Bloch-sum Hamiltonian and overlap matrices in the Slater–Koster two-centre formalism

1. Premises and conventions

I take a crystal that is periodic in D dimensions. Its lattice vectors are R = Σ_i n_i a_i with integer n_i. The reciprocal vectors b_j lie in the span of the a_i and obey a_i·b_j = 2π δ_ij. I write G for any integer combination of the b_j, so exp(iG·R) = 1. The wave vector k also lies in the span of the a_i.

Each cell holds μ localised orbitals, labelled a = 1 … μ. Orbital a sits at τ_a inside the cell, and several orbitals may share one site. I write

|a,R⟩ = φ_a(r − R − τ_a).

The one-electron operator H is Hermitian and commutes with every lattice translation T_R, where (T_R f)(r) = f(r − R). Since T_R' |a,R⟩ = |a,R+R'⟩, matrix elements depend on the difference of the two cells:

⟨a,R|H|b,R'⟩ = H_ab(R' − R), with H_ab(R) = ⟨a,0|H|b,R⟩,
⟨a,R|b,R'⟩ = S_ab(R' − R), with S_ab(R) = ⟨a,0|b,R⟩.

My sign convention is therefore that R points from the cell of the first orbital to the cell of the second. I assume that the sums of these elements over R converge absolutely. Hermiticity of H gives

H_ab(R)* = ⟨b,R|H|a,0⟩ = H_ba(−R),

and the same relation holds for S.

2. Where the elements come from: two centres

The Slater–Koster premise is that H_ab(R), for orbitals on different sites, depends on the two atoms at the ends of the bond vector

d = R + τ_b − τ_a,

and that the effective potential of this pair has cylindrical symmetry about d, including reflection in every plane that contains d. The overlap involves no potential and has this symmetry when the orbitals are atomic-like, with a radial function times a spherical harmonic.

For p orbitals I need the angular rule. Let p_u be the p orbital along the unit vector u, and let e = d/|d|. A p orbital is linear in its direction vector, so I split u into (u·e)e and a remainder perpendicular to e, and I split v in the same way. Three facts follow from the symmetry:

- An integral between a parallel and a perpendicular component changes sign under a reflection that reverses the perpendicular one. It vanishes.
- Two parallel components give V_ppσ(|d|).
- Two perpendicular components give V_ppπ(|d|) times the scalar product of their direction vectors, because rotation about e makes the integral the same for every perpendicular direction and reflection removes the cross terms.

The scalar product of the perpendicular parts is u·v − (u·e)(v·e). Hence

⟨p_u|H|p_v⟩ = (u·e)(v·e) V_ppσ + [u·v − (u·e)(v·e)] V_ppπ.

The overlap obeys the same rule with S_ppσ and S_ppπ. For two p_z orbitals and a bond in the xy plane, u·e = v·e = 0 and u·v = 1. What remains is V_ppπ(|d|) for H and S_ppπ(|d|) for S.

The steps in sections 3 to 6 use translation symmetry and Hermiticity. The two-centre premise supplies the numbers H_ab(R) and S_ab(R).

3. A finite crystal with periodic boundaries

To have normalisable states, I impose periodicity under the supercell vectors L = Σ_i m_i N_i a_i with integer m_i. The supercell holds N = Π_i N_i cells. I replace each orbital by its periodised form

|a,R) = Σ_L |a,R+L⟩,

and take inner products over one supercell. The translates of the first orbital turn the integral over one supercell into an integral over all space, so

(a,R|H|b,R') = Σ_L H_ab(R' − R + L),

and likewise for S. I assume that the μN periodised orbitals are linearly independent.

The allowed wave vectors are

k = Σ_i (m_i/N_i) b_i, m_i = 0, 1, … N_i − 1.

There are N of them, and each satisfies exp(ik·L) = 1.

4. Bloch sums and the two matrices

For each allowed k and each orbital I define

|a,k) = N^(−1/2) Σ_R exp[ik·(R + τ_a)] |a,R),

where R runs over the N cells of the supercell. The choice of representative cells does not matter, since both the phase exp(ik·R) and |a,R) are unchanged by R → R + L.

Now I work out the matrix element between two Bloch sums:

(a,k|H|b,k') = (1/N) Σ_R Σ_R' exp[−ik·(R + τ_a) + ik'·(R' + τ_b)] Σ_L H_ab(R' − R + L).

For fixed R, I set R″ = R' − R + L. As R' runs over the N cells and L over all supercell vectors, R″ runs over every lattice vector once. Because exp(ik'·L) = 1, I may write exp(ik'·R') = exp[ik'·(R + R″)]. The double sum then factorises:

(a,k|H|b,k') = { (1/N) Σ_R exp[i(k' − k)·R] } × Σ_R″ exp[ik'·(R″ + τ_b) − ik·τ_a] H_ab(R″).

The brace is a product of geometric sums,

Π_i (1/N_i) Σ_n exp[2πi(m'_i − m_i)n/N_i], n = 0 … N_i − 1.

If m'_i = m_i, the factor is 1. If not, the ratio of the series is a root of unity different from 1, its N_i-th power is 1, and the sum vanishes. The brace is therefore δ_kk'. Setting k' = k in the rest, I obtain

(a,k|H|b,k') = δ_kk' H_ab(k),
H_ab(k) = Σ_R exp[ik·(R + τ_b − τ_a)] H_ab(R).

The same steps with the unit operator in place of H give

(a,k|b,k') = δ_kk' S_ab(k),
S_ab(k) = Σ_R exp[ik·(R + τ_b − τ_a)] S_ab(R).

The phase contains the bond vector d of section 2, from the first orbital to the second. Neither matrix depends on the N_i, so the two sums define H(k) and S(k) for every k, and larger supercells sample the same functions on a finer mesh.

5. The secular equation

The definition of the Bloch sums can be inverted with the same geometric sums, now over k:

|a,R) = N^(−1/2) Σ_k exp[−ik·(R + τ_a)] |a,k).

The μN Bloch sums thus span the same space as the μN orbitals. I look for a state ψ in this space whose residual (H − E)ψ is orthogonal to the whole space. Since different k do not mix, the condition separates into one equation for each k. With ψ = Σ_b c_b |b,k) it reads

Σ_b [H_ab(k) − E S_ab(k)] c_b = 0 for every a.

A nonzero c exists if and only if

det[H(k) − E S(k)] = 0.

The roots are real, which I show in two steps. First, H(k) is Hermitian:

H_ab(k)* = Σ_R exp[−ik·(R + τ_b − τ_a)] H_ba(−R) = Σ_R exp[ik·(R + τ_a − τ_b)] H_ba(R) = H_ba(k),

where the middle step renames R as −R. The same holds for S(k). Second, S(k) is positive definite at the allowed k, because c†S(k)c is the squared norm of Σ_a c_a |a,k), which is positive for c ≠ 0 by linear independence. So S(k)^(−1/2) exists, and with y = S^(1/2)c the equation becomes

S^(−1/2) H S^(−1/2) y = E y.

This is an ordinary Hermitian eigenproblem with μ real eigenvalues. The N allowed wave vectors supply μN levels, as many as there are orbitals.

6. Leaving τ out of the phases

Another choice of Bloch sum carries the cell vector alone:

|a,k)~ = N^(−1/2) Σ_R exp(ik·R) |a,R) = exp(−ik·τ_a) |a,k).

Repeating section 4 with these sums gives

H̃_ab(k) = Σ_R exp(ik·R) H_ab(R) = exp(ik·τ_a) H_ab(k) exp(−ik·τ_b).

With the diagonal unitary matrix U(k) = diag[exp(ik·τ_a)] this is

H̃ = U H U†, S̃ = U S U†, c̃ = U c.

The secular determinant is unchanged for every E:

det(H̃ − E S̃) = det U det(H − E S) det U† = det(H − E S).

The eigenvalues agree, and the coefficients differ by phases.

The two choices differ in their behaviour under k → k + G. Since exp(iG·R) = 1,

H̃(k + G) = H̃(k), S̃(k + G) = S̃(k).

With τ in the phases, an extra factor survives:

H_ab(k + G) = exp[iG·(τ_b − τ_a)] H_ab(k), or H(k + G) = V† H(k) V with V = diag[exp(iG·τ_a)].

The same V acts on S, so the bands are periodic in both conventions, although H(k) itself need not be.

The slope of a band is also independent of the choice. Let k depend on a parameter θ, let a prime denote d/dθ, and let E be a nondegenerate root, with H(k) and S(k) differentiable. I differentiate (H − E S)c = 0 and multiply by c† from the left. The term with c' drops out because c†(H − E S) = 0, and

E' = c†(H' − E S')c / (c†S c).

In the other convention, put M = H − E S and M̃ = U M U†, and differentiate with E held fixed. From U' = iDU with D = diag(k'·τ_a) I get

M̃' = U M' U† + i(D M̃ − M̃ D).

Between c̃† and c̃ the bracket vanishes, since M̃c̃ = 0 and c̃†M̃ = 0. The denominator is unchanged too, as c̃†S̃c̃ = c†S c. Both conventions give the same E'.

7. A dimerised π sheet as a two-dimensional channel

I now apply the matrices to a model channel: a flat honeycomb sheet with one p_z orbital on each of two sites A and B per cell, and with one short and two long bonds at every site. I put A at the origin and B at τ_B = (d₁, 0). The three vectors from an A site to its B neighbours are

δ₁ = (d₁, 0), δ₂ = (−p, q), δ₃ = (−p, −q), with p = d₂/2 and q = √3 d₂/2.

The lattice vectors are a₁ = (w, q) and a₂ = (w, −q) with w = d₁ + p. Then δ₂ = τ_B − a₂ and δ₃ = τ_B − a₁, so the three B neighbours sit in the cells R = 0, −a₂ and −a₁.

The model keeps nearest-neighbour elements. By section 2 these are V_ppπ and S_ppπ at the two bond lengths: t₁ and s₁ on the short bond, t₂ and s₂ on the long ones. The orbitals are normalised. The two on-site energies are equal, and I take them as the zero of energy. The choice of zero matters for the hoppings, because ⟨a|(H − ε)|b⟩ = H_ab − ε S_ab: moving the zero by ε replaces t_j by t_j − ε s_j.

With f = H_AB(k) and g = S_AB(k), section 4 gives

f = t₁ exp(ik·δ₁) + t₂ exp(ik·δ₂) + t₂ exp(ik·δ₃),
g = s₁ exp(ik·δ₁) + s₂ exp(ik·δ₂) + s₂ exp(ik·δ₃).

The diagonal elements are 0 in H and 1 in S. The secular equation is E² − |f − E g|² = 0. Expanding the modulus gives

(1 − |g|²) E² + 2E Re(f*g) − |f|² = 0,

and therefore

E± = { −Re(f*g) ± √[ (Re f*g)² + (1 − |g|²)|f|² ] } / (1 − |g|²).

The matrix S(k) has eigenvalues 1 ± |g|, so it is positive definite when |g| < 1. The triangle inequality gives |g| ≤ |s₁| + 2|s₂|, and a value of this bound below 1 secures the condition at every k.

Without τ in the phases, and with θ₁ = k·a₁ and θ₂ = k·a₂,

f̃ = t₁ + t₂ exp(−iθ₂) + t₂ exp(−iθ₁), f = exp(ik·τ_B) f̃,

and the same holds for g. The products |f|², |g|² and f*g contain no trace of the common phase, which is the general result of section 6 in this case.

8. Numerical illustration

All parameters are assumed values of the model sheet: t₁ = −3.0 eV, t₂ = −2.5 eV, s₁ = 0.15, s₂ = 0.12, d₁ = 0.14 nm and d₂ = 0.15 nm. The bound on |g| is s₁ + 2s₂ = 0.390, which is below 1.

I choose k = b₁/4, so θ₁ = π/2 and θ₂ = 0. From a_i·b_j = 2π δ_ij I find b₁ = (π/w, π/q).

Step 1, without τ. Since exp(−iπ/2) = −i,

f̃ = (t₁ + t₂) − i t₂, g̃ = (s₁ + s₂) − i s₂.

The real and imaginary parts of f̃ are −5.50 eV and 2.50 eV. Those of g̃ are 0.270 and −0.120.

Step 2, with τ. The phase is k·τ_B = πd₁/(4w) = 0.511 rad. It turns f̃ into f, with real part −6.02 eV and imaginary part −0.512 eV.

Step 3, the energies. The three combinations in the quadratic are

|f|² = (t₁ + t₂)² + t₂² = 36.5 eV²,
Re(f*g) = (t₁ + t₂)(s₁ + s₂) + t₂s₂ = −1.78 eV,
1 − |g|² = 1 − (s₁ + s₂)² − s₂² = 0.913.

They give

E₋ = −4.66 eV, E₊ = 8.58 eV,

a direct separation of 13.2 eV at this k. With s₁ = s₂ = 0 and the same hoppings, the levels would be ±|f| = ±6.04 eV. The overlap removes this symmetry about zero: the sum of the roots is −2Re(f*g)/(1 − |g|²) = 3.91 eV.

Step 4, shifting by a reciprocal vector. At k + b₁ the matrix without τ is the same as at k. With τ, f acquires the factor exp(ib₁·τ_B), whose phase is πd₁/w = 2.05 rad. Its real and imaginary parts become 3.21 eV and −5.12 eV. Because g acquires the same factor, E₋ and E₊ keep their values.

Step 5, mixing the conventions. If I paired f, with τ, with g̃, without it, the term Re(f*g) would be replaced by Re(f*g̃) = −1.56 eV. The upper root would come out as 8.27 eV in place of 8.58 eV. The unitary change has to act on H and S together.

Step 6, the slope. I move along k = θ b₁/(2π), so θ₁ = θ and θ₂ = 0. The vector c̃ = (f̃ − E g̃, E) solves the first row of the secular equation, and the second row follows from |f̃ − E g̃|² = E². Inserting it in the slope formula of section 6 gives, for E ≠ 0,

E' = Re[(f̃ − E g̃)*(f̃' − E g̃')] / { E + Re[(f̃ − E g̃)*g̃] }.

At θ = π/2, f̃' = −t₂ and g̃' = −s₂. For the upper band this yields dE₊/dθ = −4.57 eV per radian. The derivative of f and g with their τ phases gives the same number.

Step 7, levels of a finite crystal. I take N₁ = 4 cells along a₁ and N₂ = 1 along a₂, which makes 8 orbitals. The allowed points are θ₁ = 0, π/2, π and 3π/2, all with θ₂ = 0. The energies depend on θ₁ through cos θ₁, so π/2 and 3π/2 give equal pairs:

θ₁ = 0: E₋ = −5.76 eV, E₊ = 13.1 eV
θ₁ = π/2 and 3π/2: E₋ = −4.66 eV, E₊ = 8.58 eV
θ₁ = π: E₋ = −2.61 eV, E₊ = 3.53 eV

Diagonalising the 8 × 8 real-space matrices of this periodic crystal, without any Bloch sum, gives the same 8 levels. The 2 × 2 secular equation at the four allowed k therefore reproduces the complete spectrum of the finite model.

Overlap moves both bands up in energy, most strongly at θ₁ = 0, and the 8 levels of the finite crystal lie on the shifted bands. The curves show the energies against θ₁ at θ₂ = 0, with t₁ = −3.0 eV and t₂ = −2.5 eV throughout. The bands with overlap have s₁ = 0.15 and s₂ = 0.12, while those without it are the symmetric pair ±|f|.

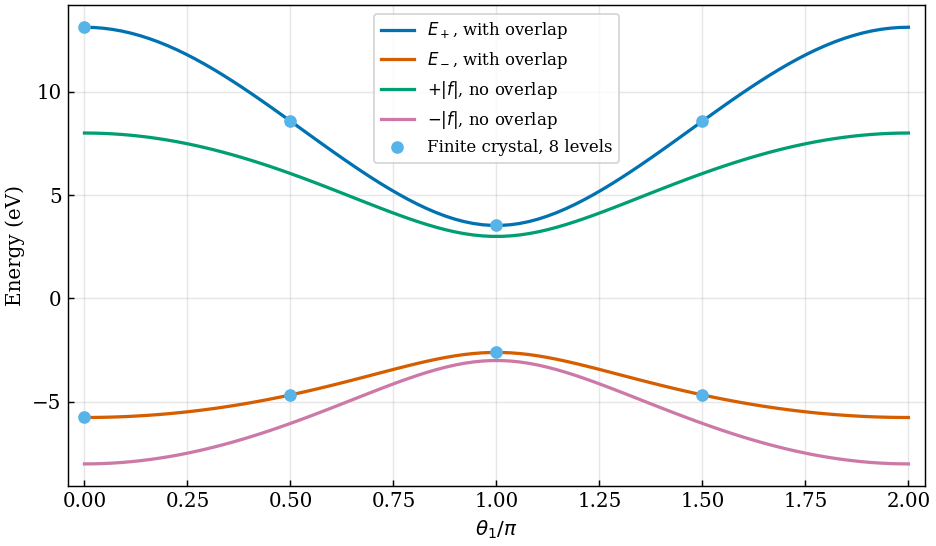

